Dear colleague,

Your SAC305 butt joint between copper rods can carry a mean tensile stress above the flow stress of its solder, because the rods hinder the sideways contraction of the thin layer. For a perfectly plastic solder disc of radius $R$ and thickness $h\ll R$, with the full shear yield stress acting at both rigid pads, the slab estimate of the mean tensile flow stress is

$$
\bar\sigma=\sigma_y\left(1+\frac{2R}{3\sqrt3\,h}\right).
$$

The bracket is the plastic constraint factor. I derive it twice, first from a balance of forces and then from a balance of power. The second route also proves that the formula is an upper bound on the load.

## Conventions

Tension is positive. The coordinates are $r$, $\theta$, $z$, with $z$ along the rods, and the pads lie at $z=\pm h/2$. The load is $P$ and $\bar\sigma=P/(\pi R^2)$. The rim $r=R$ is free of traction. The loading and the stresses are axisymmetric, without twist, and inertia and body forces are left out.

The solder obeys the von Mises condition with a constant uniaxial flow stress $\sigma_y$. In pure shear this condition reads $\sqrt3\,k=\sigma_y$, so the shear yield stress is $k=\sigma_y/\sqrt3$.

When the rods move apart, the solder conserves its volume and contracts towards the axis. The pads oppose this inward motion. They therefore pull the solder outwards with a radial traction $t_r$, and full shear yield means $t_r=k$ on both faces.

## First route: balance of forces on a slab

Cut out a small sector of the disc between $r$ and $r+dr$, with opening angle $d\theta$ and the full height $h$. Let $\sigma_r$ and $\sigma_\theta$ be the radial and hoop stresses averaged over the thickness. Four radial forces act on the sector:

- on the outer face, $(\sigma_r+d\sigma_r)(r+dr)\,h\,d\theta$, outwards;
- on the inner face, $\sigma_r\,r\,h\,d\theta$, inwards;
- from the two side faces, which are tilted against each other by $d\theta$, $\sigma_\theta\,h\,dr\,d\theta$, inwards;
- from the two pads, $2k\,r\,dr\,d\theta$, outwards.

Their sum must vanish. To first order in $dr$, division by $h\,r\,dr\,d\theta$ gives

$$
\frac{d\sigma_r}{dr}+\frac{\sigma_r-\sigma_\theta}{r}+\frac{2k}{h}=0 .
$$

Now take the radial and hoop stresses to be equal, $\sigma_\theta=\sigma_r$. The middle term drops out, and the stress gradient is constant:

$$
\frac{d\sigma_r}{dr}=-\frac{2k}{h}.
$$

The free rim supplies the boundary condition $\sigma_r(R)=0$, so that

$$
\sigma_r(r)=\frac{2k}{h}(R-r).
$$

The radial stress is tensile and rises linearly from the rim to the axis.

The next step is the yield condition. The slab method leaves the shear stress out of it and treats $\sigma_r$, $\sigma_\theta$ and $\sigma_z$ as principal stresses. With $\sigma_\theta=\sigma_r$, this state is an equal tension $\sigma_r$ in all directions plus a uniaxial tension $\sigma_z-\sigma_r$. The equal tension does not enter the von Mises condition. Yield therefore requires $\sigma_z-\sigma_r=\sigma_y$, and

$$
\sigma_z(r)=\sigma_y+\frac{2k}{h}(R-r).
$$

The load is the integral of this stress over the section:

$$
\bar\sigma=\frac{1}{\pi R^2}\int_0^R\sigma_z\,2\pi r\,dr
=\sigma_y+\frac{4k}{hR^2}\left(\frac{R^3}{2}-\frac{R^3}{3}\right)
=\sigma_y+\frac{2kR}{3h}.
$$

Inserting $k=\sigma_y/\sqrt3$ gives the stated result. The local stress equals the mean at $r=2R/3$, and it is larger than the mean everywhere inside that circle.

## Second route: balance of power

This route starts from a motion and needs no stress profile. Let the pads separate at the relative speed $V$, the upper one moving at $+V/2$ and the lower one at $-V/2$. Choose the trial velocity field

$$
u_z=\frac{Vz}{h},\qquad u_r=-\frac{Vr}{2h}.
$$

It matches the normal motion of both pads. Its strain rates are

$$
\dot\varepsilon_z=\frac Vh,\qquad
\dot\varepsilon_r=\dot\varepsilon_\theta=-\frac{V}{2h},\qquad
\dot\varepsilon_{rz}=0 .
$$

Their sum is zero, so the volume is conserved. The solder slides along each pad at the speed $Vr/(2h)$, and this sliding is part of the trial motion.

Let the local stresses in the disc now be any field that is in equilibrium, leaves the rim free and nowhere exceeds yield. In this section the symbols $\sigma_r$, $\sigma_\theta$ and $\sigma_z$ mean these local values. The principle of virtual power equates the power of the surface tractions to the volume integral of stress times strain rate.

On each face the normal traction contributes $PV/2$, together $PV$. The radial traction $t_r$ points outwards while the trial motion points inwards, so it contributes $-t_rVr/(2h)$ per unit area. Moving this term to the other side gives

$$
PV=\frac Vh\int q\,d\mathcal V+\frac{V}{2h}\sum_{\text{faces}}\int r\,t_r\,dA,
\qquad q=\sigma_z-\frac{\sigma_r+\sigma_\theta}{2}.
$$

This identity holds for every equilibrium stress field with a free rim. The yield condition limits both integrals. Written in terms of $q$ and the shear stress $\tau=\sigma_{rz}$, the von Mises condition is

$$
q^2+\frac34(\sigma_r-\sigma_\theta)^2+3\tau^2\le\sigma_y^2 .
$$

All three terms on the left are non-negative. Hence $q\le\sigma_y$ in the volume, and $t_r\le\sigma_y/\sqrt3=k$ on the faces. Insert these largest values:

$$
PV\le\frac Vh\,\sigma_y\,\pi R^2h
+2\cdot\frac{V}{2h}\int_0^R k\,r\,2\pi r\,dr
=\pi R^2V\,\sigma_y+\frac{2\pi kR^3V}{3h}.
$$

Division by $\pi R^2V$ yields

$$
\bar\sigma\le\sigma_y+\frac{2kR}{3h}
=\sigma_y\left(1+\frac{2R}{3\sqrt3\,h}\right).
$$

The right-hand side is the power balance of the trial motion. Its first term is the power dissipated by uniform stretching, since the equivalent strain rate

$$
\dot\varepsilon_{\rm eq}=\sqrt{\tfrac23\left(\dot\varepsilon_r^2+\dot\varepsilon_\theta^2+\dot\varepsilon_z^2\right)}=\frac Vh
$$

multiplies $\sigma_y$ and the volume. Its second term is the power dissipated by sliding against the shear stress $k$ on two faces. Setting the external power equal to this dissipation gives the slab formula. The inequality adds that no admissible stress field can carry more.

## Numbers for a model joint

Take a joint of your kind with $R$ = 1.5 mm and thicknesses of 0.15 mm and 0.30 mm. I give the model solder an assumed flow stress of 40 MPa. The stresses and loads in the table are therefore those of the model, not measured properties of SAC305.

| Quantity | Thin joint | Thick joint |
|---|---:|---:|
| $h$ (mm) | 0.15 | 0.30 |
| $R/h$ | 10 | 5 |
| Constraint factor | 4.85 | 2.92 |
| $\bar\sigma$ (MPa) | 194 | 117 |
| $P$ (N) | 1370 | 827 |
| $\sigma_z$ on the axis (MPa) | 502 | 271 |
| Mean normal stress on the axis (MPa) | 475 | 244 |

The last row is $(\sigma_r+\sigma_\theta+\sigma_z)/3=\sigma_z-2\sigma_y/3$. Halving the thickness at fixed radius doubles the excess $\bar\sigma-\sigma_y$, but it does not double $\bar\sigma$ itself.

The copper sets a ceiling. A rod of the same radius carries the same mean stress as the joint. If the rod flows at a uniaxial stress $Y$, the slab formula can be reached only for $\bar\sigma<Y$. Setting $\bar\sigma=Y$ gives the limiting thickness

$$
h_*=\frac{2R}{3\sqrt3\,(Y/\sigma_y-1)} .
$$

For an assumed rod flow stress of 250 MPa, $h_*$ is 0.110 mm. Both model joints are thicker than this. In a thinner one the rod would flow before the joint reached its estimated load. The condition is necessary but not shown to be sufficient, because the stress on the axis exceeds the mean.

The slab estimate rises ever more steeply as the solder gets thinner and crosses the rod's flow stress at $h_*$, while both model joints lie below this ceiling. The figure shows $\bar\sigma$ against $h$ at fixed $R$ = 1.5 mm, $\sigma_y$ = 40 MPa and $Y$ = 250 MPa. To the left of $h_*$ the curve lies above the ceiling, so the joint cannot reach the estimated stress there.

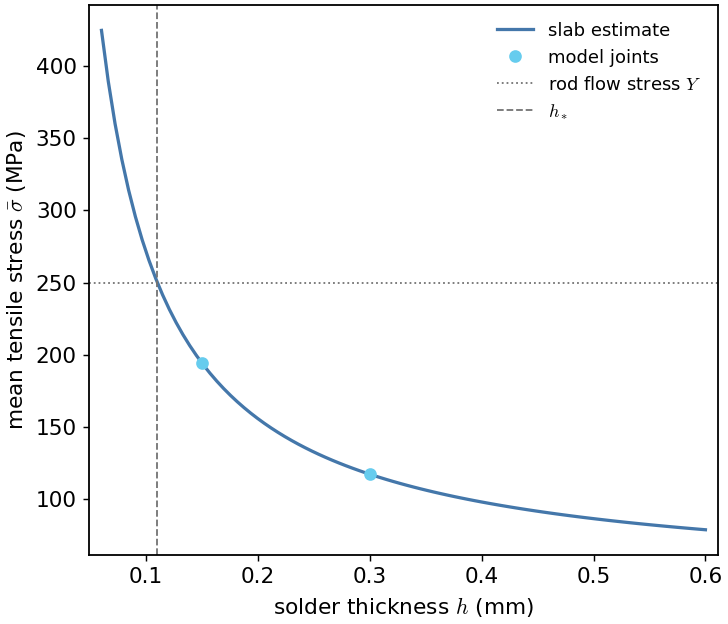

## Reading pad shear from two joints

Suppose the pads transmit a uniform shear stress $t_p\le k$ instead of $k$. The first route then runs through with $t_p$ in place of $k$ and gives

$$
\bar\sigma=\sigma_y+\frac{2t_pR}{3h}.
$$

Two joints with equal $R$, equal $\sigma_y$ and equal $t_p$, but thicknesses $h_1<h_2$, determine both unknowns:

$$
\sigma_y=\frac{h_2\bar\sigma_2-h_1\bar\sigma_1}{h_2-h_1},\qquad
t_p=\frac{3h_1h_2(\bar\sigma_1-\bar\sigma_2)}{2R(h_2-h_1)} .
$$

As an exercise, let the two thicknesses above give the made-up readings $\bar\sigma_1$ = 170 MPa and $\bar\sigma_2$ = 105 MPa. The formulas return $\sigma_y$ = 40 MPa and $t_p$ = 19.5 MPa. The ratio $\sqrt3\,t_p/\sigma_y$ is 0.844. It is below 1, so within the slab model these readings mean less than full shear yield at the pads.

The nominal strain rate is $V/h$. To give both joints the same nominal rate, choose the pulling speed in proportion to the thickness.

## What the force balance assumes

The first route rests on these premises:

1. The pads are rigid and stay bonded, and the solder has no voids.
2. The shear traction is $k$ at every radius on both faces.
3. The thickness-averaged radial and hoop stresses are equal.
4. The yield condition may be written without the shear stress, as $\sigma_z-\sigma_r=\sigma_y$.
5. The flow stress is constant, with no hardening and no dependence on strain rate.

The fourth premise conflicts with the second at the pads. Where $\tau=k$, the von Mises condition leaves no room for a stress difference and forces $q=0$. The power identity shows what this conflict costs.

Let the shear stress vary linearly through the thickness, $\tau=2kz/h$, and write $x=2|z|/h$. The yield condition then allows at most $q=\sigma_y\sqrt{1-x^2}$. The thickness average of this limit is

$$
\sigma_y\int_0^1\sqrt{1-x^2}\,dx=\frac\pi4\,\sigma_y .
$$

With this shear profile the bound becomes

$$
\bar\sigma\le\sigma_y\left(\frac\pi4+\frac{2R}{3\sqrt3\,h}\right).
$$

The constraint term is unchanged, and the leading 1 is replaced by $\pi/4$. Relative to the slab value, the reduction is 4.43 percent for the thin model joint and 7.34 percent for the thick one. It tends to zero as $R/h$ grows.

The second premise also needs care on the axis. There a continuous axisymmetric shear traction must vanish, because no radial direction is preferred. Let the traction rise linearly as $t_r=kr/c$ inside a core of radius $c$ and equal $k$ outside it. The pad term in the power identity then falls by

$$
\frac{2k}{R^2h}\int_0^c r^2\left(1-\frac rc\right)dr=\frac{kc^3}{6R^2h},
$$

which is the fraction $\tfrac14(c/R)^3$ of its full value $2kR/(3h)$. For an assumed core radius equal to the thickness, this fraction is 2.50 × 10⁻⁴ in the thin joint. The weight $r^2$ in the integral is the reason: the outer part of the pad supplies most of the constraint.

## What the power balance assumes

The second route shares the premises of rigid, bonded pads, sound solder and constant flow stress. It needs neither equal radial and hoop stresses nor a yield condition without shear. It does not require the pad traction to equal $k$ either, since $t_r\le k$ follows from the yield condition. Nor does the proof use $h\ll R$, so under its premises the inequality holds for every ratio $R/h$.

The price is that it yields an inequality. Equality would require $q=\sigma_y$ throughout the volume and $t_r=k$ over both faces. The first demand makes the shear stress zero inside the solder, and the second makes it $k$ at the pads. A stress field that is continuous up to the pads cannot meet both, so its load lies below the slab value.

The two routes thus reach the same formula from different premises. The force balance supplies the stress profile, with its peak on the axis. The power balance tells you on which side of the formula the load must lie: if $\sigma_y$ is known independently, a reading above the slab value contradicts the model.